# Inverse-time oxygen tail after reactor exposure to air

## Statement

Let the walls of a growth reactor hold $N$ adsorbed water molecules at time $t=0$, when a dry purge begins with the walls at constant temperature $T$. Let the desorption energies be uniform from $E_a$ to $E_b=E_a+W$. If released molecules do not readsorb, the expected release rate is

$$
R(t)=\frac{N k_BT}{W\,t}\left(e^{-k_bt}-e^{-k_at}\right),\qquad k_{a,b}=\nu\,e^{-E_{a,b}/k_BT}.
$$

At intermediate times, $k_at\gg1$ and $k_bt\ll1$, this becomes

$$
R(t)\simeq\frac{N k_BT}{W\,t}.
$$

If a fixed number $f$ of oxygen atoms enters the layer per released molecule, and the layer grows on area $A$ at constant rate $g$, its oxygen concentration at the growth front is

$$
c(t)=\frac{f\,R(t)}{A\,g}\simeq\frac{f N k_BT}{A\,g\,W\,t}.
$$

The smallest model that carries the result is one wall site holding one molecule, with a desorption energy drawn once from the uniform distribution. Its release rate is $R(t)/N$ at every time. Its logarithmic slope equals $-1$ exactly at

$$
t_m=\frac{W}{k_BT\,(k_a-k_b)}.
$$

## Premises and conventions

- Desorption is first order. A molecule with energy $E$ leaves with probability $k(E)\,dt$ in the interval $dt$, where $k(E)=\nu e^{-E/k_BT}$ and the attempt rate $\nu$ is common to all sites.
- Molecules do not exchange sites, and released molecules do not return to the walls.
- The walls stay at $T$ during both purge and growth. Time is counted from the start of the purge, not from the start of growth.
- Water reaches the growth front without delay, and the walls are the sole source of oxygen.
- Oxygen stays at the depth where it was incorporated. The fraction $f$, the area $A$ and the rate $g$ are constant.

The index $a$ marks the loosest binding and the largest rate, and the index $b$ the tightest binding and the smallest rate.

## One site in numbers

Consider AlGaN growth after a purge with the walls at 80 °C. The model has an assumed attempt rate of 10¹³ $\mathrm{s^{-1}}$ and assumed energy limits of 0.8 eV and 1.4 eV. These inputs give

- a thermal energy $k_BT$ of 30.4 meV and a ratio $W/k_BT$ of 19.7;
- a largest rate $k_a$ of 38.3 $\mathrm{s^{-1}}$ and a smallest rate $k_b$ of 1.05 × 10⁻⁷ $\mathrm{s^{-1}}$;
- a time of exact inverse slope $t_m$ of 0.515 s.

For the whole wall the model takes an assumed $N$ of 10¹⁸ molecules. The table compares the closed form with the inverse-time law. The last column is their ratio, $F(t)=e^{-k_bt}-e^{-k_at}$.

| $t$ (s) | Closed form $R$ ($\mathrm{s^{-1}}$) | $Nk_BT/(Wt)$ ($\mathrm{s^{-1}}$) | Ratio $F$ |
|---|---|---|---|
| 0.01 | 1.61 × 10¹⁸ | 5.07 × 10¹⁸ | 0.3182 |
| 1 | 5.07 × 10¹⁶ | 5.07 × 10¹⁶ | 1.0000 |
| 100 | 5.07 × 10¹⁴ | 5.07 × 10¹⁴ | 1.0000 |
| 10000 | 5.07 × 10¹² | 5.07 × 10¹² | 0.9990 |
| 10⁶ | 4.57 × 10¹⁰ | 5.07 × 10¹⁰ | 0.9004 |
| 10⁷ | 1.78 × 10⁹ | 5.07 × 10⁹ | 0.3504 |

Dividing either rate by $N$ gives the corresponding rate for the single site. The ratio $F$ is the same for one molecule and for $N$.

## Proof for one site

Given its energy $E$, the molecule is still adsorbed at time $t$ with probability $e^{-k(E)t}$. Its release probability per unit time is therefore $k(E)e^{-k(E)t}$. Averaging over the uniform energy gives

$$
r(t)=\frac1W\int_{E_a}^{E_b}k(E)\,e^{-k(E)t}\,dE .
$$

Take the rate $k$ as the integration variable. From $k=\nu e^{-E/k_BT}$ follows

$$
dE=-k_BT\,\frac{dk}{k}.
$$

The factor $1/k$ cancels the factor $k$ in the integrand. The minus sign exchanges the limits, so that

$$
r(t)=\frac{k_BT}{W}\int_{k_b}^{k_a}e^{-kt}\,dk
=\frac{k_BT}{W\,t}\left(e^{-k_bt}-e^{-k_at}\right).
$$

This is the closed solution of the one-site model. The inverse time comes from the cancellation: uniform energies give a density proportional to $1/k$ in the rates, and weighting by the release rate makes that density constant.

### Where the slope is exactly minus one

Write $r(t)=(k_BT/W)\,F(t)/t$. The logarithmic slope is

$$
\frac{d\ln r}{d\ln t}=-1+\frac{t\,F'(t)}{F(t)},\qquad F'(t)=k_ae^{-k_at}-k_be^{-k_bt}.
$$

It equals $-1$ when $k_ae^{-k_at}=k_be^{-k_bt}$. Taking logarithms gives one solution,

$$
t_m=\frac{\ln(k_a/k_b)}{k_a-k_b}=\frac{W}{k_BT\,(k_a-k_b)}.
$$

Before $t_m$, $F$ rises and the decay is slower than inverse time. After $t_m$, $F$ falls and the decay is faster. At $t_m$ the ratio has its maximum. With $q=k_b/k_a$,

$$
F(t_m)=q^{\,q/(1-q)}(1-q).
$$

For the model above, $1-F(t_m)$ is 5.7 × 10⁻⁸. At this time the slope is exact, and the coefficient $k_BT/W$ is missed by this fraction.

Equality with $C/t$ throughout a time interval is impossible for finite $k_a$ and $k_b$. The function $r(t)$ is analytic and tends to the finite value $(k_BT/W)(k_a-k_b)$ as $t\to0$. If it equalled $C/t$ on an interval, the identity theorem would extend the equality to all $t>0$, where $C/t$ diverges as $t\to0$. The law on an interval is thus a limit with a controlled error.

### The intermediate interval

The fractional shortfall from the inverse-time law is

$$
1-F(t)=\left(1-e^{-k_bt}\right)+e^{-k_at}\le k_bt+e^{-k_at},
$$

because $1-e^{-x}\le x$ for $x\ge0$. Both terms in the middle expression are positive for $t>0$, so the inverse-time law lies above the closed form. A shortfall of at most $\varepsilon$ is guaranteed when each term of the bound is at most $\varepsilon/2$:

$$
\frac{\ln(2/\varepsilon)}{k_a}\le t\le\frac{\varepsilon}{2k_b}.
$$

For a tolerance $\varepsilon$ of 0.05, this interval runs from 0.0963 s to 2.38 × 10⁵ s. Three rows of the table, at 1 s, 100 s and 10000 s, lie inside it. In the other three rows the shortfall exceeds the tolerance.

The plot below shows the closed form $R(t)$ and the inverse-time law for the wall of 10¹⁸ molecules at 80 °C, with energy limits of 0.8 eV and 1.4 eV and an attempt rate of 10¹³ $\mathrm{s^{-1}}$; vertical lines mark the ends of the interval. Between them the two curves nearly coincide. At much earlier times the closed form levels off, and at much later times it drops away below the inverse-time law.

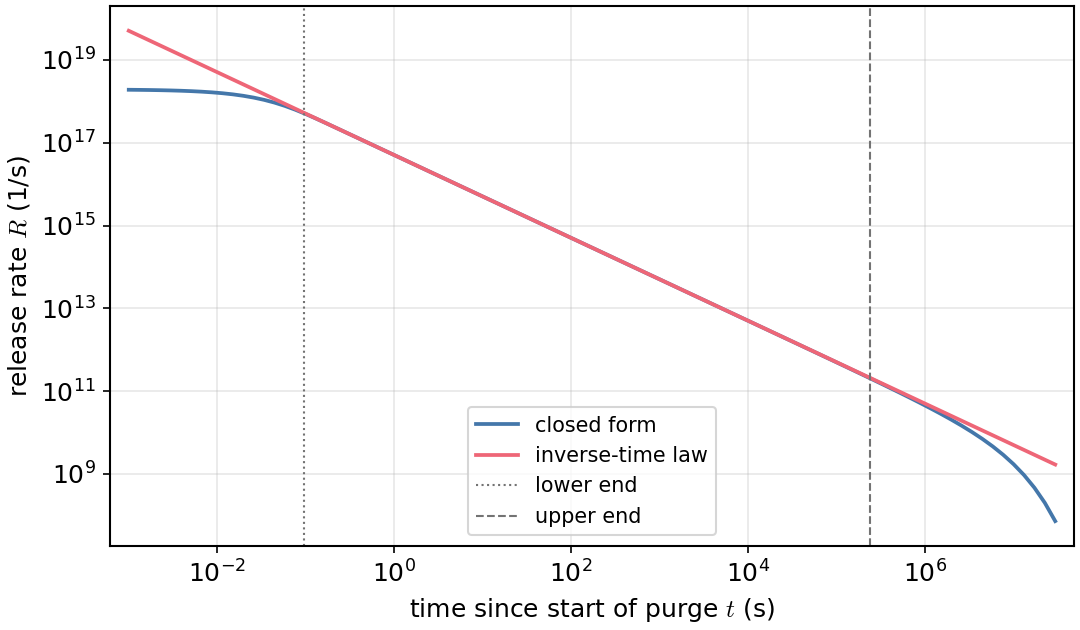

The interval exists if its upper end is not below its lower end. Since $k_a/k_b=e^{W/k_BT}$, this requires

$$
\frac{W}{k_BT}\ge\ln\!\left[\frac2\varepsilon\ln\frac2\varepsilon\right].
$$

At the wall temperature and tolerance used here, the required width is 0.152 eV. The model width of 0.600 eV satisfies it.

## From one site to the general statement

For $N$ molecules with independently drawn energies, the expected rates add, and $R(t)=N\,r(t)$. No independence in time beyond first-order desorption is needed for this sum. The same result follows for a wall described by a continuous energy density $N/W$, since

$$
R(t)=\int_{E_a}^{E_b}\frac NW\,k(E)\,e^{-k(E)t}\,dE .
$$

The comparison is therefore direct:

| Property | One site | $N$ molecules |
|---|---|---|
| Expected release rate | $k_BT\,F(t)/(Wt)$ | $Nk_BT\,F(t)/(Wt)$ |
| Intermediate law | $k_BT/(Wt)$ | $Nk_BT/(Wt)$ |
| Time of slope $-1$ | $t_m$ | $t_m$ |
| Fractional shortfall | $1-F(t)$ | $1-F(t)$ |

In the intermediate law, $N$ and $W$ enter through the density $N/W$ alone. A rate measured in this interval at known $T$ determines that density, but not $N$ and $W$ separately.

### Water left on the wall

The probability that the single site is still occupied is

$$
S(t)=\frac1W\int_{E_a}^{E_b}e^{-k(E)t}\,dE
=\frac{k_BT}{W}\left[\mathrm E_1(k_bt)-\mathrm E_1(k_at)\right],
$$

where $\mathrm E_1(x)=\int_x^\infty e^{-y}\,dy/y$. For small $x$, $\mathrm E_1(x)\simeq-\gamma-\ln x$, with Euler's constant $\gamma$. For large $x$, $\mathrm E_1(x)$ tends to zero. At intermediate times,

$$
S(t)\simeq\frac{E_b-E^*(t)}{W},\qquad E^*(t)=k_BT\left[\ln(\nu t)+\gamma\right].
$$

The inventory equals that of a wall emptied up to the energy $E^*$ and full above it. This front advances at $dE^*/dt=k_BT/t$. Multiplication by the density $N/W$ gives $R=Nk_BT/(Wt)$ again.

After a purge of 10000 s the front stands at 1.21 eV, and the occupied fraction from the closed form is 0.319. Within the intermediate interval each tenfold increase in time releases $(Nk_BT/W)\ln10$ molecules, which is 1.17 × 10¹⁷ for this wall.

## Contrast with two fixed energies

Two molecules with fixed energies can match an inverse-time decay at two selected times without having a uniform energy distribution. Let their energies differ by $\delta$, and define $s=\delta/k_BT$ and $\rho=e^s$. With the larger rate called $k$, the expected rate is

$$
R_2(t)=k\,e^{-kt}+\frac k\rho\,e^{-kt/\rho}.
$$

An inverse-time decay between $t$ and $\rho t$ requires $\rho R_2(\rho t)=R_2(t)$. The term $k e^{-kt}$ appears on both sides and cancels, leaving

$$
\rho\,e^{-\rho kt}=\frac1\rho\,e^{-kt/\rho}.
$$

Its solution is

$$
k\,t_*=\frac{2\ln\rho}{\rho-1/\rho}=\frac{s}{\sinh s}.
$$

Take an assumed lower energy of 1.1 eV and an assumed spacing of 0.1 eV at the same temperature and attempt rate. The two times are 123 s and 3280 s. The rates there are 0.00164 $\mathrm{s^{-1}}$ and 6.14 × 10⁻⁵ $\mathrm{s^{-1}}$, in exact inverse proportion to the times.

The coefficient does not follow. Two molecules spread uniformly over a width $2\delta$ have the intermediate value $tR=k_BT/\delta$, which is 0.304. The two fixed energies give $t_*R_2(t_*)$ of 0.202. Two readings in inverse proportion thus do not establish a uniform energy distribution.

## Oxygen in the layer

During $dt$ the walls release $R\,dt$ molecules, and $fR\,dt$ oxygen atoms enter the layer. In the same interval the layer gains the volume $Ag\,dt$. The quotient is $c=fR/(Ag)$. Constant $f$, $A$ and $g$ leave the time dependence of $R$ unchanged, which proves the inverse-time law for the layer.

Let growth start at $t_p$, and let $z=g(t-t_p)$ be the distance from the starting interface towards the surface. Then

$$
c(z)\simeq\frac{fNk_BT}{A\,W\,(g t_p+z)}.
$$

The concentration is inverse in the total time since the purge began, not in $z$. It falls to half its starting value at $z=gt_p$, when growth has lasted as long as the purge. Integration over a thickness $d$ gives the oxygen per area:

$$
\int_0^d c\,dz\simeq\frac{fNk_BT}{A\,W}\ln\!\left(1+\frac{d}{g t_p}\right).
$$

For the AlGaN model take an assumed capture fraction $f$ of 0.01, an assumed layer area of 100 $\mathrm{cm^2}$ and an assumed growth rate of 0.3 nm/s. With the purge of 10000 s and a layer thickness of 1500 nm:

| Quantity from the intermediate law | Value |
|---|---|
| Concentration at the start of growth | 1.69 × 10¹⁶ $\mathrm{cm^{-3}}$ |
| Concentration at the final surface | 1.13 × 10¹⁶ $\mathrm{cm^{-3}}$ |
| Oxygen per area in the layer | 2.06 × 10¹² $\mathrm{cm^{-2}}$ |
| Thickness at which $c$ has halved | 3000 nm |

To start growth at a chosen concentration $c_0$, the law is solved for the purge time:

$$
t_p=\frac{fNk_BT}{A\,g\,W\,c_0}.
$$

A target of 5 × 10¹⁵ $\mathrm{cm^{-3}}$ requires 3.38 × 10⁴ s. This time and the whole growth run in the table lie inside the intermediate interval found above. Halving the target doubles the purge time as long as the longer time also lies inside that interval.